# The scaled Poisson equation and the Debye-length parameter

## Statement

A semiconductor device of size $L$ has uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ and uniform temperature $T$. A tilde marks a position or a density that carries its physical unit. The electron and hole densities are $\tilde n$ and $\tilde p$. The dopants are fully ionised, the net doping $\tilde C$ is the donor density minus the acceptor density, and $N=\max|\tilde C|>0$ is the peak doping. With $q>0$ the elementary charge, the electrostatic potential $\phi$ obeys Poisson's equation in SI units,

$$\varepsilon\,\tilde\nabla^2\phi=-q\,(\tilde p-\tilde n+\tilde C).\tag{1}$$

Measure lengths in units of $L$, the potential in units of the thermal voltage $V_T=k_BT/q$, and densities in units of $N$:

$$\tilde{\mathbf x}=L\,\mathbf x,\qquad \phi=V_T\,\psi,\qquad (\tilde n,\tilde p,\tilde C)=N\,(n,p,C).\tag{2}$$

Then $|C|\le1$, and Poisson's equation becomes

$$\boxed{\lambda^2\,\nabla^2\psi=n-p-C,\qquad \lambda^2=\frac{\varepsilon V_T}{qNL^2}=\left(\frac{L_D}{L}\right)^2}\tag{3}$$

where $L_D=\sqrt{\varepsilon V_T/(qN)}$ is the Debye length at the peak doping.

Problem 1 proves (3). Problems 2 to 6 treat a one-dimensional device in equilibrium with Boltzmann statistics and establish four consequences:

- A small disturbance of uniformly doped material decays over the scaled length $\lambda/\sqrt{n+p}$.
- For a fixed smooth doping profile and a fixed ratio of intrinsic density to peak doping, the potential approaches the charge-neutral potential with an error of order $\lambda^2$.
- For fixed scaled doping levels and a fixed ratio of intrinsic density to peak doping, an isolated abrupt step carries a space-charge layer whose scaled width, measured at a fixed threshold of the scaled potential, is proportional to $\lambda$.
- For a fixed ratio of intrinsic density to peak doping, a uniform three-point mesh that reproduces the screening length to a set tolerance needs a number of cells proportional to $1/\lambda$.

Problem 7 applies these results to a silicon power diode, for which $\lambda$ = 1.29 × 10⁻⁵.

## Problem 1. Scaling the equation

Derive (3) from (1) and (2), and show that $\lambda$ is a pure number.

**Solution.** By the chain rule each derivative with respect to a physical coordinate is $1/L$ times the derivative with respect to the scaled one. Since $V_T$ is uniform,

$$\tilde\nabla^2\phi=\frac{V_T}{L^2}\,\nabla^2\psi .$$

The right side of (1) equals $qN(n-p-C)$. Hence

$$\frac{\varepsilon V_T}{L^2}\,\nabla^2\psi=qN\,(n-p-C),$$

and division by $qN$ gives (3). The product $\varepsilon V_T$ is a charge per length and $qN$ is a charge per volume. Their quotient $L_D^2$ is therefore an area, and $\lambda=L_D/L$ is a pure number.

No relation between the carrier densities and the potential has been used, so (3) holds at any bias and for any carrier statistics. At fixed $\varepsilon$ the parameter varies as $\lambda\propto T^{1/2}N^{-1/2}L^{-1}$. A scaled curvature $\nabla^2\psi=1$ corresponds to an imbalance $\tilde n-\tilde p-\tilde C=\lambda^2N=\varepsilon V_T/(qL^2)$. Thus $\lambda^2$ is the fraction of the peak doping that, left uncompensated, gives the potential a curvature of magnitude $V_T/L^2$.

## Problem 2. The equilibrium boundary-value problem

Let the device occupy $0\le x\le1$, with piecewise continuous $C(x)$, and let a prime denote $d/dx$. Assume Boltzmann statistics, so that each diffusion coefficient is $V_T$ times the mobility $\mu_n$ or $\mu_p$. In equilibrium both currents vanish and $\tilde n\tilde p=n_i^2$, with a uniform intrinsic density $n_i$. The two contacts are ideal ohmic contacts, defined by $n-p-C=0$. With $\delta=n_i/N$, show that

$$\lambda^2\psi''=2\delta\sinh\psi-C,\qquad \psi=\psi_0\ \text{ at } x=0 \text{ and } x=1,\tag{4}$$

where the neutral potential $\psi_0$ and the total carrier density $s$ of neutral material are

$$\psi_0=\operatorname{arsinh}\frac{C}{2\delta},\qquad s=\sqrt{C^2+4\delta^2}.\tag{5}$$

Show also that (4) has at most one continuously differentiable solution.

**Solution.** The drift-diffusion current densities are

$$J_n=q\mu_n\left(V_T\frac{d\tilde n}{d\tilde x}-\tilde n\frac{d\phi}{d\tilde x}\right),\qquad J_p=-q\mu_p\left(V_T\frac{d\tilde p}{d\tilde x}+\tilde p\frac{d\phi}{d\tilde x}\right).$$

Under (2) they become

$$J_n=\frac{q\mu_nNV_T}{L}\,(n'-n\psi'),\qquad J_p=-\frac{q\mu_pNV_T}{L}\,(p'+p\psi').$$

The choice of $V_T$ as the unit of potential has removed every parameter from the brackets. When both brackets vanish, $ne^{-\psi}$ and $pe^{\psi}$ are constants, and their product is $\delta^2$. Choose the zero of potential so that the two constants are equal. Then

$$n=\delta e^{\psi},\qquad p=\delta e^{-\psi},$$

and (3) turns into the differential equation in (4).

Neutrality requires $2\delta\sinh\psi_0=C$, which gives $\psi_0$. The neutral densities $n_0=\delta e^{\psi_0}$ and $p_0=\delta e^{-\psi_0}$ satisfy $n_0-p_0=C$ and $n_0p_0=\delta^2$, so their sum is $s=2\delta\cosh\psi_0=\sqrt{C^2+4\delta^2}$.

Let $\psi_1$ and $\psi_2$ be two solutions. Their difference $v=\psi_1-\psi_2$ vanishes at both contacts. Subtract the two equations, multiply by $v$ and integrate by parts:

$$-\lambda^2\int_0^1 v'^2\,dx=2\delta\int_0^1(\sinh\psi_1-\sinh\psi_2)\,v\,dx .$$

The left side is not positive. The right side is not negative, because $\sinh$ is increasing. Both sides therefore vanish, so $v'=0$, and the boundary values give $v=0$.

## Problem 3. The screening length

Let $C$ be uniform, so that $\psi=\psi_0$ solves (4). Add a small uniform fixed charge by replacing $C$ with $C+g$, and keep the contact potentials unchanged. Show that, to first order in $g$, the change $u=\psi-\psi_0$ varies over the scaled length

$$\ell=\frac{\lambda}{\sqrt s}.\tag{6}$$

Compare $u$ at the centre with the value obtained when $n$ and $p$ are frozen at $n_0$ and $p_0$.

**Solution.** To first order $2\delta\sinh(\psi_0+u)=C+su$. Hence

$$\lambda^2u''=su-g,\qquad u(0)=u(1)=0.\tag{7}$$

The homogeneous equation is $\ell^2u''=u$, with solutions $e^{\pm x/\ell}$, and $g/s$ is a particular solution. The boundary values select

$$u=\frac gs\left[1-\frac{e^{-x/\ell}+e^{-(1-x)/\ell}}{1+e^{-1/\ell}}\right].$$

The influence of each contact thus decays over the length $\ell$. In physical units this length is

$$\ell L=\frac{L_D}{\sqrt s}=\sqrt{\frac{\varepsilon V_T}{q(\tilde n_0+\tilde p_0)}},$$

which tends to $L_D$ for $|C|=1$ and $\delta\to0$. At the centre,

$$u(1/2)=\frac gs\left[1-\frac{1}{\cosh\bigl(1/(2\ell)\bigr)}\right],$$

whose magnitude is below $|g|/s$ for every $\lambda$.

With frozen densities the term $su$ is absent from (7). Then $\lambda^2u''=-g$, and

$$u=\frac{g\,x(1-x)}{2\lambda^2},\qquad u(1/2)=\frac{g}{8\lambda^2}.\tag{8}$$

A uniform error $g$ in the charge balance enters the equation in the same way as the added charge. A Poisson solution with prescribed densities therefore amplifies it by $1/(8\lambda^2)$, whereas the linearised problem with responding carriers amplifies it by less than $1/s$.

## Problem 4. Smooth doping and quasi-neutrality

Let $C$ be twice continuously differentiable on $[0,1]$, and let $\psi$ solve (4). Show that

$$\max|\psi-\psi_0|\le-\ln(1-\eta)\quad\text{if}\quad \eta\equiv\lambda^2\max_x\frac{|\psi_0''|}{s}<1.\tag{9}$$

Evaluate $\eta$ for a linear profile.

**Solution.** Put $u=\psi-\psi_0$, now without linearising. Since $C=n_0-p_0$, equation (4) reads

$$\lambda^2u''+\lambda^2\psi_0''=Q,\qquad Q=n_0(e^u-1)+p_0(1-e^{-u}).$$

Let $m=\max|u|$. For $m=0$ there is nothing to prove. For $m>0$ the maximum lies at an interior point, because $u$ vanishes at the contacts. Both possible cases use the inequality $e^m-1\ge1-e^{-m}$, which is equivalent to $\cosh m\ge1$.

If $u=+m$ at that point, then $u''\le0$ there, and

$$\lambda^2\psi_0''\ge Q\ge s\,(1-e^{-m}).$$

If $u=-m$, then $u''\ge0$, and

$$\lambda^2\psi_0''\le Q\le-s\,(1-e^{-m}).$$

In either case $1-e^{-m}\le\lambda^2|\psi_0''|/s\le\eta$, which rearranges to (9).

For fixed $C(x)$ and $\delta$, the number $\eta$ is proportional to $\lambda^2$, and $-\ln(1-\eta)=\eta+O(\eta^2)$. Hence $\psi\to\psi_0$ uniformly as $\lambda\to0$, with an error $O(\lambda^2)$. In this limit the differential equation reduces to the algebraic condition $n-p-C=0$.

From (5), $d\psi_0/dC=1/s$ and $ds/dC=C/s$. A linear profile with slope $a$ therefore has $\psi_0'=a/s$ and $\psi_0''=-a^2C/s^3$, so that

$$\eta=\lambda^2a^2\max_x\frac{|C|}{(C^2+4\delta^2)^2}.\tag{10}$$

The derivative of the fraction with respect to $|C|$ has the sign of $4\delta^2-3C^2$. The fraction thus rises up to $|C|=2\delta/\sqrt3$ and falls beyond it. If $|C|$ stays above this value, the maximum lies at the most lightly doped point. If the profile passes through this value,

$$\eta=\frac{3\sqrt3}{128}\,\frac{\lambda^2a^2}{\delta^3}.\tag{11}$$

## Problem 5. The layer at an abrupt step

Let $C=C_-$ for $x<x_j$ and $C=C_+>C_-$ for $x>x_j$, and write $\psi_\pm$ and $s_\pm$ for the corresponding values (5). Treat the step as isolated: the equation holds on the whole line, the potential and its slope are continuous, and far from the step the potential tends to $\psi_\pm$ with vanishing slope. Show that the potential at the step is

$$\psi_j=\frac{C_+\psi_+-C_-\psi_-+s_--s_+}{C_+-C_-},\tag{12}$$

that the layer has a scaled width proportional to $\lambda$, and that the peak field is a multiple of $V_T/L_D$ which does not depend on $L$.

**Solution.** The neutral potential jumps at $x_j$, so the continuous potential has to depart from it there. Introduce the stretched coordinate $\xi=(x-x_j)/\lambda$, which measures physical distance in units of $L_D$, and write $\psi(x)=\Psi(\xi)$. The parameter $\lambda$ cancels:

$$\frac{d^2\Psi}{d\xi^2}=2\delta\sinh\Psi-C_\pm .$$

Multiply by $d\Psi/d\xi$ and integrate inwards from the far end of each side:

$$\frac12\left(\frac{d\Psi}{d\xi}\right)^2=G_\pm(\Psi),\qquad G_\pm(\Psi)=2\delta\cosh\Psi-s_\pm-C_\pm(\Psi-\psi_\pm).$$

Each $G_\pm$ is strictly convex and vanishes together with its first derivative at $\psi_\pm$, so it is positive elsewhere. Continuity of the slope requires $G_-(\psi_j)=G_+(\psi_j)$. The hyperbolic cosines cancel, and the remaining linear equation gives (12).

The derivatives found in Problem 4 imply $d(C\psi_0-s)/dC=\psi_0$. Equation (12) is therefore the mean of $\psi_0(C)$ over the interval from $C_-$ to $C_+$. Since $\psi_0$ increases with $C$, it follows that $\psi_-<\psi_j<\psi_+$, and the solution rises with slope $d\Psi/d\xi=\sqrt{2G_\pm}$.

The curvature is positive to the left of the step and negative to the right, so the slope peaks at the step. The peak magnitude of the electric field is

$$E_{\max}=\frac{V_T}{L_D}\sqrt{2G_\pm(\psi_j)}.\tag{13}$$

Define the edges of the layer as the points where $|\Psi-\psi_\pm|=\theta$, with a positive threshold $\theta$ smaller than both $\psi_j-\psi_-$ and $\psi_+-\psi_j$. Their physical distances from the step are

$$w_-=L_D\int_{\psi_-+\theta}^{\psi_j}\frac{d\Psi}{\sqrt{2G_-}},\qquad w_+=L_D\int_{\psi_j}^{\psi_+-\theta}\frac{d\Psi}{\sqrt{2G_+}}.\tag{14}$$

The integrals and the root in (13) are fixed by $C_\pm$, $\delta$ and $\theta$. Hence $E_{\max}$ does not depend on $L$, and the scaled widths $w_\pm/L$ are proportional to $\lambda$. As $\lambda\to0$ the layer shrinks while the potential difference $\psi_+-\psi_-$ across it stays the same. The approach to $\psi_0$ is then not uniform, which makes (4) a singularly perturbed problem.

For the one-sided step $C_-=-1$, $C_+=0$, equation (12) gives $\psi_j-\psi_-=s_--2\delta$, and $G_+(\psi_j)=2\delta\cosh\psi_j-2\delta$. As $\delta\to0$, the difference $\psi_j-\psi_-$ tends to $1$ and $\delta e^{-\psi_-}$ tends to $1$. Thus $G_+(\psi_j)\to1/e$, and

$$E_{\max}\to\sqrt{\frac2e}\;\frac{V_T}{L_D}.\tag{15}$$

The symmetry $(\xi,\Psi,C)\to(-\xi,-\Psi,-C)$ gives the same limit for $C_-=0$, $C_+=1$.

## Problem 6. The mesh that resolves screening

Discretise the homogeneous screening equation $\ell^2u''=u$ on a half-line with nodes $x_i=ih$:

$$\ell^2\,\frac{u_{i+1}-2u_i+u_{i-1}}{h^2}=u_i .$$

Show that the decaying discrete solution has the decay length $\ell_h$ given by

$$\frac{\ell_h}{\ell}=\frac{z}{\operatorname{arsinh}z}=1+\frac{h^2}{24\,\ell^2}+O\!\left(\frac{h^4}{\ell^4}\right),\qquad z=\frac{h}{2\ell}.\tag{16}$$

Find the number of uniform cells on $[0,1]$ that keeps the relative error of the decay length within a tolerance $\tau$.

**Solution.** Insert $u_i=u_0e^{-\kappa i}$ with $\kappa>0$. The difference equation becomes

$$2(\cosh\kappa-1)=4\sinh^2\frac\kappa2=\frac{h^2}{\ell^2},$$

so $\kappa=2\operatorname{arsinh}z$. The decay length is $\ell_h=h/\kappa$, and the series $\operatorname{arsinh}z=z-z^3/6+O(z^5)$ gives the expansion in (16).

For $z>0$ the function $\operatorname{arsinh}z$ is concave, starts from zero with unit slope and grows logarithmically. The ratio $z/\operatorname{arsinh}z$ therefore increases from $1$ without bound. The scheme overestimates the screening length, and the equation $z_\tau/\operatorname{arsinh}z_\tau=1+\tau$ has one positive root. The tolerance is met when the spacing $h$ and the number of cells $M=1/h$ satisfy

$$h\le2z_\tau\ell,\qquad M\ge\frac{\sqrt s}{2z_\tau\lambda}.\tag{17}$$

On a uniform mesh the region with the largest $s$, which is the region of peak doping, sets the requirement.

## Problem 7. A silicon power diode

A silicon power diode has length $L$ = 100 µm and peak doping $N$ = 10¹⁹ cm⁻³, at $T$ = 300 K. The static dielectric constant of silicon is $\varepsilon_r$ = 11.7 (compiled value, Ioffe Institute).

(a) Find $V_T$, $L_D$ and $\lambda$.

For the remaining parts use the equilibrium model of Problem 2 with an assumed intrinsic density $n_i$ = 10¹⁰ cm⁻³. The model diode has a p⁺ and an n⁺ layer, each doped to $N$ and of assumed thickness 10 µm. Between them lies an n⁻ drift layer with an assumed donor density of 10¹⁴ cm⁻³. The results of (b) to (e) belong to this model.

(b) Find the screening lengths, and the sensitivity to a charge error of a bar of length $L$ doped uniformly to $N$.

(c) Apply (9) to two linear profiles over the length $L$: one falling from $C=1$ to $C$ = 0.1, and one rising from $C=-1$ to $C=1$.

(d) Treat the two abrupt steps of the diode as isolated and find their layers, with $\theta$ = 0.1.

(e) Find the mesh for $\tau$ = 0.01.

**Solution.** (a) The thermal voltage is $V_T$ = 25.9 mV and the Debye length is $L_D$ = 1.29 nm. The diode therefore obeys (3) with

$\lambda$ = 1.29 × 10⁻⁵ and $\lambda^2$ = 1.67 × 10⁻¹⁰.

An imbalance of $\lambda^2N$ = 1.67 × 10⁹ cm⁻³ produces unit scaled curvature.

(b) The scaled intrinsic density is $\delta$ = 1.00 × 10⁻⁹, and the drift layer has $C$ = 1.00 × 10⁻⁵. By (6) the screening length is 1.29 nm in the heavily doped layers. In the drift layer it is 0.409 µm, or $\ell$ = 0.00409.

In the uniform bar with frozen densities, (8) shows that the charge error $g=8\lambda^2$, corresponding to 1.34 × 10¹⁰ cm⁻³, shifts the central potential by one thermal voltage. With responding carriers the same error shifts it by less than $g/s$ = 1.34 × 10⁻⁹ thermal voltages.

The comparison of frozen and responding carriers in Problem 3 is plotted as the central response $u(1/2)/g$ against $\lambda$, for a uniform bar with $s$ held at 1. The two curves merge when the screening length exceeds the length of the bar, but as $\lambda$ falls the frozen response keeps growing as $1/(8\lambda^2)$, while screening holds the other below $1/s$. At the diode's value $\lambda$ = 1.29 × 10⁻⁵ they differ by a factor of 7.5 × 10⁸.

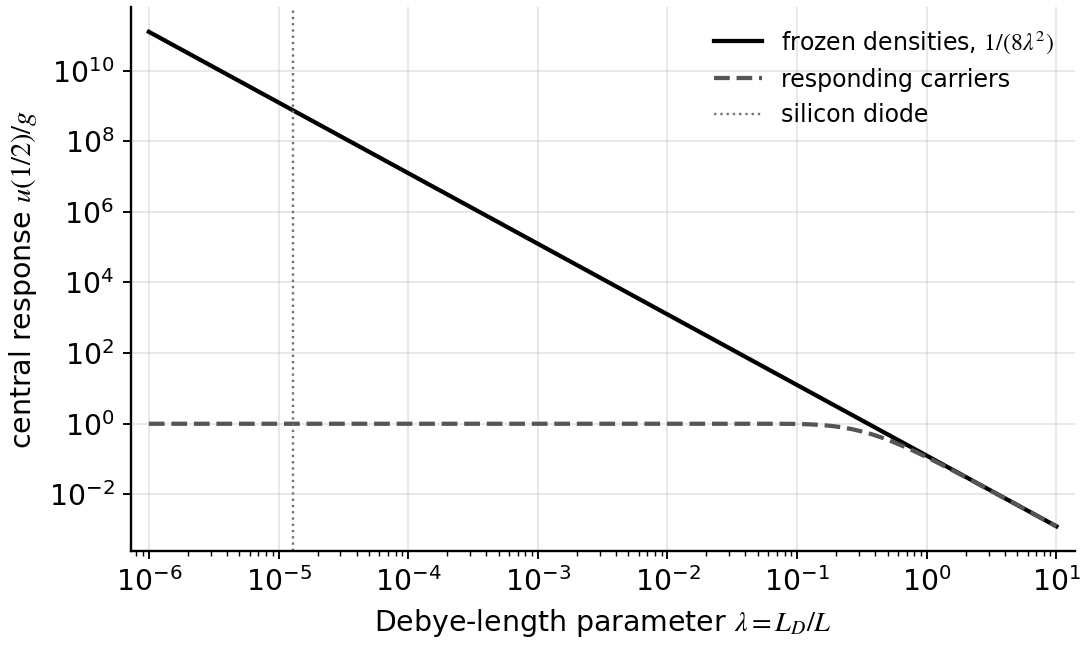

(c) The first profile stays above $2\delta/\sqrt3$, so the maximum in (10) lies at its lightly doped end and $\eta$ = 1.35 × 10⁻⁷. By (9) the potential differs from the neutral potential by at most 3.50 × 10⁻⁹ V.

The second profile contains a p–n junction and has $a=2$. Equation (11) gives $\eta$ = 2.71 × 10¹⁶, which violates the premise $\eta<1$. The two profiles share the same $\lambda$, so the smallness of $\lambda$ does not by itself secure the bound (9).

(d) Place the p⁺ layer on the left. Equations (5) and (12) to (14) give:

| Quantity | p⁺/n⁻ step | n⁻/n⁺ step |
|---|---|---|
| $\psi_-$ | −20.7 | 9.21 |
| $\psi_j$ | −19.7 | 19.7 |
| $\psi_+$ | 9.21 | 20.7 |
| Potential difference $V_T(\psi_+-\psi_-)$ in V | 0.774 | 0.298 |
| $E_{\max}$ in kV/cm | 172 | 171 |
| Width on the heavily doped side in nm | 3.17 | 3.17 |
| Width on the drift side in µm | 3.46 | 1.33 |

Both peak fields agree with the one-sided limit (15), 172 kV/cm, to better than one part in a thousand. On the heavily doped sides the layers extend over fewer than three Debye lengths. On the drift side they together occupy 4.79 µm, less than a tenth of the 80 µm of the drift layer.

(e) The root is $z_\tau$ = 0.247. By (17) the physical spacing may be at most 0.202 µm in the neutral part of the drift layer, and at most 0.639 nm in the heavily doped layers. A uniform mesh has to adopt the smaller spacing throughout, so with $\lambda$ = 1.29 × 10⁻⁵ the model diode requires $M\ge$ 1.57 × 10⁵ cells.